# Aslamazov–Larkin magnetoconductivity in a perpendicular field: comments in the margin

The line under comment is

$$\sigma(\varepsilon,h)=\frac{e^2}{8\hbar d\,\varepsilon}\Big(\frac{\varepsilon}{h}\Big)^2\Big[\psi\Big(\tfrac12+\frac{\varepsilon}{2h}\Big)-\psi\Big(1+\frac{\varepsilon}{2h}\Big)+\frac{h}{\varepsilon}\Big].\tag{1}$$

It gives the Aslamazov–Larkin part of the in-plane conductivity that superconducting fluctuations add to a film of thickness $d$ in a field $B$ along the film normal $z$. Conventions: SI units, $e>0$, $\Phi_0=\pi\hbar/e$, $\varepsilon=\ln(T/T_c)$ with $T_c$ the zero-field transition temperature, $h=2\pi\xi_0^2B/\Phi_0$, and $\psi$ is the digamma function. The length $\xi_0$ is defined by $\xi(T)=\xi_0/\sqrt{\varepsilon}$.

Premises: the order parameter $\Psi$ is uniform across the thickness, its quartic energy is dropped, and it relaxes without inertia. The free energy is

$$F=a\int d^2r\;\Psi^*\big(\varepsilon+\xi_0^2\mathbf Q^2\big)\Psi,\qquad \mathbf Q=-i\nabla-\frac{2e}{\hbar}\mathbf A,\tag{2}$$

where $a$ is an energy and $|\Psi|^2$ a density per area. The pair charge is written as $2e$; its sign drops out because it changes neither the levels (3) nor the squared current elements that enter $\sigma$.

## In the margin of "h"

**Problem 1.** Why does the field enter as $h=2\pi\xi_0^2B/\Phi_0$, and what replaces $\varepsilon$ in the energy of a mode?

**Solution.** The two components of $\mathbf Q$ do not commute:

$$[Q_x,Q_y]=\frac{2ie}{\hbar}\,(\partial_xA_y-\partial_yA_x)=\frac{i}{\ell^2},\qquad \frac1{\ell^2}=\frac{2eB}{\hbar}=\frac{2\pi B}{\Phi_0}.$$

Set $b=\ell(Q_x+iQ_y)/\sqrt2$. Then $[b,b^\dagger]=1$ and $\mathbf Q^2=(2b^\dagger b+1)/\ell^2$. Since $h=\xi_0^2/\ell^2$, the modes have the reduced energies

$$\varepsilon_n=\varepsilon+h(2n+1),\qquad n=0,1,2,\dots\tag{3}$$

Each level holds one state per flux quantum $\Phi_0$, which is $1/(2\pi\ell^2)$ states per area. Even the lowest mode is raised, by $h$. With $x=\varepsilon/2h$, equation (3) reads $\varepsilon_n=2h(n+\tfrac12+x)$, and this is where the argument $\tfrac12+\varepsilon/2h$ in (1) comes from.

## In the margin of "the current"

**Problem 2.** Find the total current $J_x$ (current density integrated over the film volume) and show which pairs of levels it connects.

**Solution.** The current is $J_x=-\partial F/\partial A_x$ for a uniform change of $A_x$. Since $\partial Q_x/\partial A_x=-2e/\hbar$,

$$J_x=\frac{4ea\xi_0^2}{\hbar}\int d^2r\,\Psi^*Q_x\Psi .\tag{4}$$

The factor is 4: the pair charge gives one 2, the derivative of the square gives the other.

From Problem 1, $Q_x=(b+b^\dagger)/(\sqrt2\,\ell)$. This operator shifts $n$ by one and leaves the label $k$ of the degenerate states alone, so

$$|\langle n|Q_x|n+1\rangle|^2=\frac{n+1}{2\ell^2},\tag{5}$$

and all elements between levels that are not neighbours vanish. In particular the diagonal ones vanish, hence $\langle J_x\rangle=0$ in equilibrium.

## In the margin of "relaxation"

**Problem 3.** Let the order parameter obey

$$a\tau_0\,\partial_t\Psi=-\frac{\delta F}{\delta\Psi^*}+\zeta,\qquad \tau_0=\frac{\pi\hbar}{8k_BT},$$

with white noise $\zeta$ of the strength that keeps the Boltzmann weight stationary. The value of $\tau_0$ is the weak-coupling BCS one and is taken as a premise. Write $\sigma$ as a sum over levels.

**Solution.** *Amplitudes.* Expand $\Psi=\sum c_{nk}\varphi_{nk}$ in the normalised modes. Then $F=a\sum\varepsilon_n|c_{nk}|^2$. The weight $\exp(-a\varepsilon_n|c|^2/k_BT)$ over the complex plane gives $\langle|c_{nk}|^2\rangle=k_BT/(a\varepsilon_n)$. Noise at later times is uncorrelated with the present amplitude, so for $t\ge0$

$$C_n(t)=\langle c_{nk}^*(t)c_{nk}(0)\rangle=\frac{k_BT}{a\varepsilon_n}\,e^{-\varepsilon_nt/\tau_0}.$$

*Response.* Add a uniform $\delta A_x(t)$, so that $E=-\partial_t\delta A_x$ and $F\to F-\delta A_xJ_x$ to first order. The classical fluctuation–dissipation theorem splits the mean current into a static response to $\delta A_x$ and a part driven by $E$. A constant, uniform $\delta A_x$ can be removed by a gauge transformation, so the static response is zero. For constant $E$ and a large film of area $S$ there remains

$$\sigma=\frac{1}{k_BT\,Sd}\int_0^\infty dt\,\langle J_x(t)J_x(0)\rangle .$$

*Pairing.* The amplitudes are Gaussian, so the correlator of two currents factorises into products $C_nC_{m}$ with weight $|\langle n|Q_x|m\rangle|^2$. The time integral is

$$\int_0^\infty C_nC_{m}\,dt=\Big(\frac{k_BT}{a}\Big)^2\frac{\tau_0}{\varepsilon_n\varepsilon_{m}(\varepsilon_n+\varepsilon_{m})}.$$

The third denominator appears because the two decay rates add. The ordered pairs $(n,n+1)$ and $(n+1,n)$ contribute equally, which turns (5) into $(n+1)/\ell^2$. With the density of states $1/(2\pi\ell^2)$,

$$\sigma=\frac{1}{k_BT\,d}\Big(\frac{4ea\xi_0^2}{\hbar}\Big)^2\frac{1}{2\pi\ell^2}\Big(\frac{k_BT}{a}\Big)^2\frac{\pi\hbar}{8k_BT}\sum_{n=0}^\infty\frac{(n+1)/\ell^2}{\varepsilon_n\varepsilon_{n+1}(\varepsilon_n+\varepsilon_{n+1})}.$$

The energy $a$ and the thermal energy cancel, and

$$\sigma=\frac{e^2h^2}{\hbar d}\sum_{n=0}^\infty\frac{n+1}{\varepsilon_n\,\varepsilon_{n+1}\,(\varepsilon_n+\varepsilon_{n+1})}.\tag{6}$$

## In the margin of the two digammas

**Problem 4.** Sum the series (6).

**Solution.** Insert $\varepsilon_n=2h(n+\tfrac12+x)$ and $\varepsilon_n+\varepsilon_{n+1}=4h(n+1+x)$:

$$\sigma=\frac{e^2}{16\hbar dh}\,\Lambda(x),\qquad \Lambda(x)=\sum_{n=0}^\infty\frac{n+1}{(n+\frac12+x)(n+1+x)(n+\frac32+x)}.\tag{7}$$

With $u=n+1+x$ the numerator is $u-x$, and each term splits into

$$\frac{1}{u^2-\frac14}-x\Big[\frac{2}{u-\frac12}+\frac{2}{u+\frac12}-\frac4u\Big].$$

The first piece telescopes to $1/(x+\tfrac12)$. For the bracket use $\sum_n\big[\frac1{n+p}-\frac1{n+q}\big]=\psi(q)-\psi(p)$ twice:

$$\sum_n[\dots]=4\psi(1+x)-2\psi(\tfrac12+x)-2\psi(\tfrac32+x)=4\big[\psi(1+x)-\psi(\tfrac12+x)\big]-\frac{2}{x+\frac12}.$$

The last step is $\psi(\tfrac32+x)=\psi(\tfrac12+x)+1/(x+\tfrac12)$. The rational parts add up to $(1+2x)/(x+\tfrac12)=2$, so

$$\Lambda(x)=4x\big[\psi(\tfrac12+x)-\psi(1+x)\big]+2.\tag{8}$$

Writing $2=4x\cdot\frac1{2x}$ and $x=\varepsilon/2h$ turns (7) into (1). The term $h/\varepsilon$ in (1) is therefore the rational remainder of the series.

## In the margin of "the limits"

**Problem 5.** For $h\to0$ the prefactor of (1) diverges while its bracket vanishes. Find a form for $\varepsilon>0$ without this cancellation. Deduce both limits and show that $\sigma$ falls steadily with field.

**Solution.** Gauss's integral, valid for $p,q>0$, is

$$\psi(p)-\psi(q)=\int_0^\infty\frac{e^{-qt}-e^{-pt}}{1-e^{-t}}\,dt .$$

For $p=\tfrac12+x$ and $q=1+x$ it equals $-\int_0^\infty e^{-xt}/(e^{t/2}+1)\,dt$. Add $\frac1{2x}=\frac12\int_0^\infty e^{-xt}dt$. The bracket of (1) becomes $\frac12\int_0^\infty e^{-xt}\tanh(t/4)\,dt$, and with $s=xt$

$$\sigma=\frac{e^2}{8\hbar dh}\int_0^\infty e^{-s}\tanh\Big(\frac{hs}{2\varepsilon}\Big)ds .\tag{9}$$

*Bounds.* For $z>0$ both $\tanh z<z$ and $\tanh z<1$ hold. Hence

$$\sigma<\frac{e^2}{16\hbar d\varepsilon}\quad\text{and}\quad\sigma<\frac{e^2}{8\hbar dh}.$$

The first bound is reached for $h\to0$, the second for $\varepsilon\to0$ at fixed $h$.

*Weak field.* Expanding $\tanh z=z-z^3/3+\dots$ in (9) gives, with $\sigma_0=e^2/(16\hbar d\varepsilon)$,

$$\frac{\sigma}{\sigma_0}=1-\frac{h^2}{2\varepsilon^2}+\dots$$

*Monotony.* Put $y=2\varepsilon/h$. Then $\sigma/\sigma_0=\int_0^\infty e^{-s}\,y\tanh(s/y)\,ds$. With $z=s/y$ the derivative of $y\tanh(s/y)$ with respect to $y$ is $(\frac12\sinh2z-z)/\cosh^2z>0$. Raising $h$ at fixed $\varepsilon$ lowers $y$, so $\sigma$ decreases.

*Check without Landau levels.* At $B=0$ the modes are plane waves with energies $\varepsilon+\xi_0^2k^2$, and $Q_x=k_x$ is diagonal. The steps of Problem 3 then give

$$\sigma_0=\frac{16e^2\xi_0^4}{\hbar d}\,\frac{\pi}{8}\int\frac{d^2k}{(2\pi)^2}\,\frac{k_x^2}{2(\varepsilon+\xi_0^2k^2)^3}=\frac{e^2}{16\hbar d\varepsilon}.$$

Neighbouring levels in a vanishing field and diagonal elements in zero field thus lead to the same value.

## In the margin of "the ghost field"

**Problem 6.** What happens to (1) at $\varepsilon\le0$, and what does the field with $h=\varepsilon$ mark above $T_c$?

**Solution.** The series (6) needs $\varepsilon_0=\varepsilon+h>0$, not $\varepsilon>0$. At $\varepsilon=0$ equation (8) gives $\Lambda=2$ and $\sigma=e^2/(8\hbar dh)$, which is finite. Below $T_c$ the formula continues to the line $h=-\varepsilon$, where the lowest level reaches zero energy. Near that line the term $n=0$ dominates, with $\varepsilon_1\to2h$ and $\varepsilon_0+\varepsilon_1\to2h$:

$$\sigma\to\frac{e^2}{4\hbar d\,(\varepsilon+h)} .$$

The coefficient is four times that of the zero-field law in $1/\varepsilon$.

The mirror image of this line above $T_c$ is $h=\varepsilon$, the ghost field

$$B^*=\frac{\Phi_0\,\varepsilon}{2\pi\xi_0^2}.\tag{10}$$

There the energy of the lowest mode is $2\varepsilon$, twice its zero-field value. No singularity sits at $B^*$; it marks a crossover. Two values fix its course:

- At $h=\varepsilon$, $x=\tfrac12$ and $\sigma/\sigma_0=4\ln2-2=$ 0.773.
- At $h=2\varepsilon$, where the two bounds of Problem 5 cross, $x=\tfrac14$ and $\sigma/\sigma_0=(\pi-2)/2=$ 0.571.

The ratio drops to one half at $h=$ 2.52 $\varepsilon$. By the monotony shown above, this point is unique.

How gradual is the crossover between the weak-field and strong-field limits above $T_c$? The plot shows $\sigma/\sigma_0$ from (1) against $h/\varepsilon$, the only variable on which this ratio depends, together with the lower of the two bounds of Problem 5. The curve passes the ghost field smoothly, lies farthest below the bounds where they cross at $h=2\varepsilon$, and approaches them on either side.

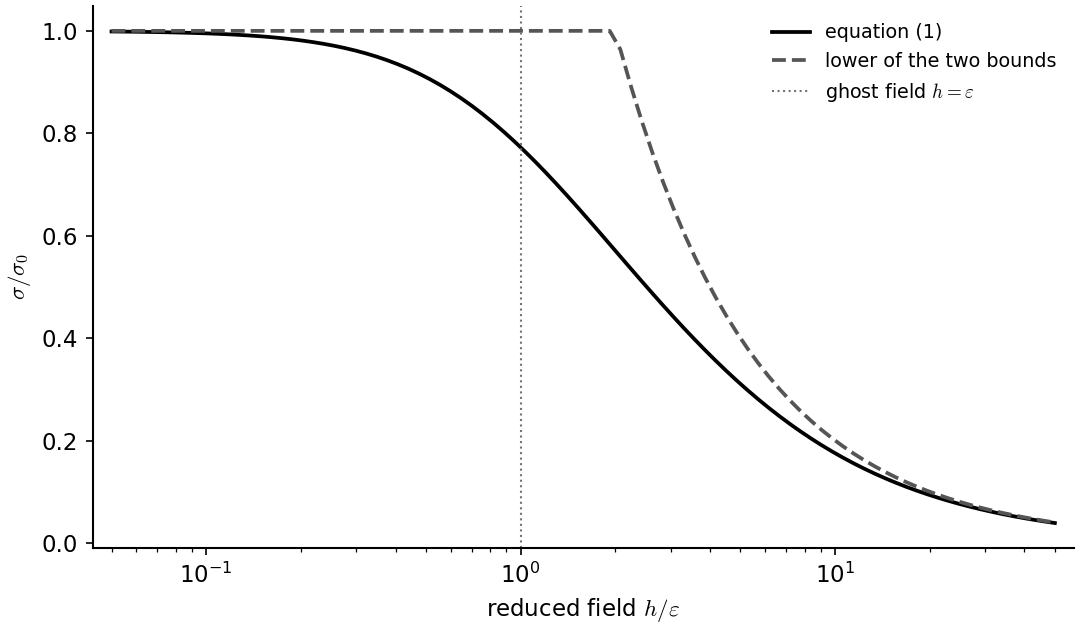

## In the margin of "a film"

**Problem 7.** A model superconducting metal-nitride film of thickness 5 nm is held at 4.2 K with $B$ along its normal. Assumed parameters are $T_c=$ 4 K, $\xi_0=$ 10 nm and a field-independent normal sheet resistance $R_N=$ 1000 Ω. The normal and the Aslamazov–Larkin conductances add, and no other fluctuation term is included. Find the ghost field and the sheet resistance at 0.05 T, 0.2 T and 0.5 T.

**Solution.** The reduced temperature is $\varepsilon=\ln(T/T_c)=$ 0.0488.

*Is the film two-dimensional?* With zero normal gradient at both faces, the lowest mode that varies across the thickness goes as $\cos(\pi z/d)$ and costs the extra reduced energy $\pi^2\xi_0^2/d^2=$ 39.5. This is more than a hundred times $\varepsilon+h$ at the highest field of the problem, so the uniform mode is kept alone.

*Ghost field.* Equation (10) gives $B^*=$ 0.161 T. Since $h/\varepsilon=B/B^*$, the three fields lie on both sides of the crossover.

*Sheet values.* The sheet conductance $\sigma d$ does not contain $d$. At zero field it is $e^2/(16\hbar\varepsilon)$; at finite field equation (1) applies. The sheet resistance is $R=1/(1/R_N+\sigma d)$.

| $B$ (T) | $h/\varepsilon$ | $\sigma d$ (S) | $R$ (Ω) |
|---|---|---|---|
| 0 | 0 | 3.12 × 10⁻⁴ | 762 |
| 0.05 | 0.311 | 2.99 × 10⁻⁴ | 770 |
| 0.2 | 1.25 | 2.22 × 10⁻⁴ | 818 |
| 0.5 | 3.11 | 1.36 × 10⁻⁴ | 880 |

The field removes fluctuation conductance, so the resistance rises towards $R_N$.

*Reading the result backwards.* The fluctuation part falls to half its zero-field value at $B_{1/2}=$ 0.404 T. For a film that meets the premises, $\sigma_0d$ yields $\varepsilon$, and $B_{1/2}$ then yields

$$\xi_0=\sqrt{\frac{\Phi_0\,\varepsilon}{2\pi B_{1/2}}\,\eta},\qquad \eta=\frac{h_{1/2}}{\varepsilon},$$

where $h_{1/2}$ is the reduced field at half value and $\eta=$ 2.52 is the number found in Problem 6. Neither step requires the thickness.